Dear colleague,

For equal drain-to-source swings in your stack, the capacitor from the gate of FET k to ground should be

C_k = C_gs / [(k − 1) g_m R_opt − 1], k ≥ 2, (k − 1) g_m R_opt > 1.

Here R_opt = V/I is the load of one FET, with V its drain-to-source voltage amplitude and I its current amplitude. Below I derive this rule, its limits and the places where one regime gives way to the next.

PREMISES

The N FETs are identical and linear, each with transconductance g_m and gate-source capacitance C_gs. I drop C_gd, C_ds, the output conductance and all parasitic resistances. FET 1 has its source grounded and delivers a fixed current amplitude I. The gate of each higher FET connects, for signals, to ground through C_k alone. The top drain sees N R_opt. Phasors vary as exp(jωt), amplitudes are peak values, and signal current counts as positive from source to drain, so the channel carries g_m(v_s − v_g).

DERIVATION

C_gs and C_k divide the source voltage:

v_g = v_s C_gs/(C_gs + C_k), v_s − v_g = v_s C_k/(C_gs + C_k).

The current entering the source is (g_m + jωC_gs)(v_s − v_g). The source impedance is therefore

Z_k = (1 + C_gs/C_k) / (g_m + jωC_gs).

With f_T = g_m/(2πC_gs) and f ≪ f_T, this becomes the resistance (1 + C_gs/C_k)/g_m, and the same current I flows through every FET. Equal swings put the source of FET k at (k − 1)V, so its resistance must be (k − 1)R_opt. Solving for C_k gives the rule.

The −1 in the denominator is the gate drive. At low frequency the gate swings by (k − 1)V − I/g_m, which is less than the source swing by just the amount needed to carry I.

DIMENSIONAL ANALYSIS

The five quantities C_k, C_gs, g_m, R_opt and ω involve two independent dimensions, resistance and time. They form three groups:

c = C_k/C_gs, a = g_m R_opt, x = ωC_gs/g_m = f/f_T.

The index k is a further pure number. As x → 0 the frequency drops out, and k and a enter through one product:

c = 1/(u − 1), u = (k − 1)a.

Multiply the gate width by s at fixed V, so that g_m, C_gs and I all grow by s. Then R_opt falls by s, a and x stay fixed, and every C_k grows by s.

SMALL AND LARGE u

For u ≫ 1,

c = (1/u)(1 + 1/u + …).

The leading form is C_k ≈ C_gs/[(k − 1)g_m R_opt]. It is too small by the fraction 1/u; with the first correction included, the shortfall is 1/u². This is the limit of large R_opt, large g_m or high position k. At fixed I, R_opt is proportional to V, so C_k then falls as 1/V.

As u approaches 1 from above, c = 1/(u − 1) diverges. The gate becomes grounded for signals, and the source resistance is 1/g_m with the relative correction C_gs/C_k. For u < 1 no positive capacitor works, because even a grounded gate presents more than (k − 1)R_opt.

The crossover C_k = C_gs lies at u = 2, or R_opt = 2/[(k − 1)g_m].

The full rule climbs away from both large-u forms as u falls towards 1, and all three draw together at large u. The curves show C_k/C_gs against u in the limit x → 0, so that one curve of the rule serves every k ≥ 2. At the marked crossover u = 2 the leading form gives only half the required capacitance.

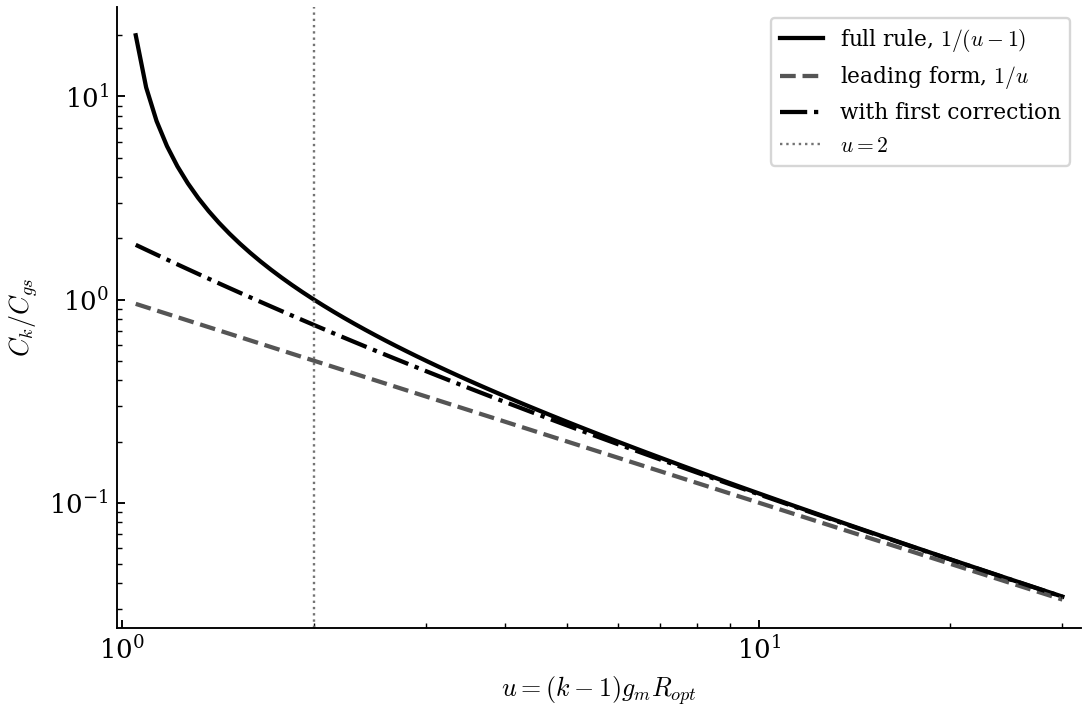

SMALL AND LARGE FREQUENCY

Keep the capacitors from the rule and restore x. Each higher FET passes on the fraction q = 1/(1 + jx) of the current entering its source. Drain m, below the top, sees Z_(m+1) = m R_opt q. The drain voltages to ground are

v_m = m V q^m for m < N, v_N = N V q^(N−1).

For N = 3, the differences between neighbouring nodes are the three swings:

FET 1: V q
FET 2: V q²(1 − jx)
FET 3: V q²

Their magnitudes are V/√(1 + x²) for FETs 1 and 2, and V/(1 + x²) for FET 3. With φ = arctan x, their phases are −φ, −3φ and −2φ. Phase errors thus start at order x, while amplitude errors start at order x²:

x ≪ 1: V(1 − x²/2), V(1 − x²/2), V(1 − x²)
x ≫ 1: (V/x)(1 − 1/(2x²)) for FETs 1 and 2, (V/x²)(1 − 1/x²) for FET 3

The low- and high-frequency asymptotes cross at x = 1. The output power is

P = (3/2) I V/(1 + x²)²,

which starts as 1 − 2x² relative to its low-frequency value and reaches half of it at x = √(√2 − 1).

STACK HEIGHT

For general N,

P_N = (N V I/2)(1 + x²)^(−(N−1)).

For (N − 1)x² ≪ 1 the power grows as N, with relative correction −(N − 1)x². For large N the current loss wins. Treating N as continuous, the maximum lies at

N* = 1/ln(1 + x²) = 1/x² + 1/2 + … for small x.

NUMBERS FOR THE THREE-STACK AT 6 GHz

For a model GaN HEMT I assume g_m = 0.3 A/V, C_gs = 1.2 pF, V = 24 V and I = 0.5 A. The results below belong to this model. They give

R_opt = 48 Ω, a = 14.4
f_T = 39.8 GHz, x = 0.151
C_2 = 0.0896 pF
C_3 = 0.0432 pF

Both capacitors are on the large-u side of the crossover. The leading form alone would make C_2 too small by 6.9 % and C_3 by 3.5 %.

At your frequency the swing amplitudes are 23.7 V across each of FETs 1 and 2 and 23.5 V across FET 3. Their phases are -8.6°, -25.7° and -17.2°. The output power is 17.2 W, against 18 W in the low-frequency limit.

The crossovers, changing one parameter at a time, are:

R_opt: C_2 = C_gs at 6.67 Ω; C_3 = C_gs at 3.33 Ω.
Frequency: half output power at 25.6 GHz; x = 1 at 39.8 GHz.
C_gs: x = 1 at 7.96 pF.
g_m: x = 1 at 0.0452 A/V; C_2 = C_gs at 0.0417 A/V.
Stack height: N* = 44.

The g_m line has a consequence: if g_m falls while the other parameters stay fixed, the stack reaches x = 1 before C_2 has grown to C_gs. The low-frequency premise gives way first.

AN ERROR IN C_2

Let the capacitor actually built be C_2(1 + δ), with C_3 correct and f ≪ f_T. The swing across FET 1 becomes

v_1 = (V/a)[1 + (a − 1)/(1 + δ)].

For small δ its relative change is −δ(a − 1)/a. For large δ it tends to V/a, the grounded-gate value. The two terms in the bracket are equal when the built capacitor equals C_gs. Since the voltage from the drain of FET 2 to ground is unchanged, FET 2 takes up whatever FET 1 loses.

For an assumed excess of 10 %, FET 1 swings by 22.0 V and FET 2 by 26.0 V, while FET 3 stays at 24 V. In capacitance, that excess is 0.0090 pF, so any stray capacitance from gate 2 to ground must be counted as part of C_2.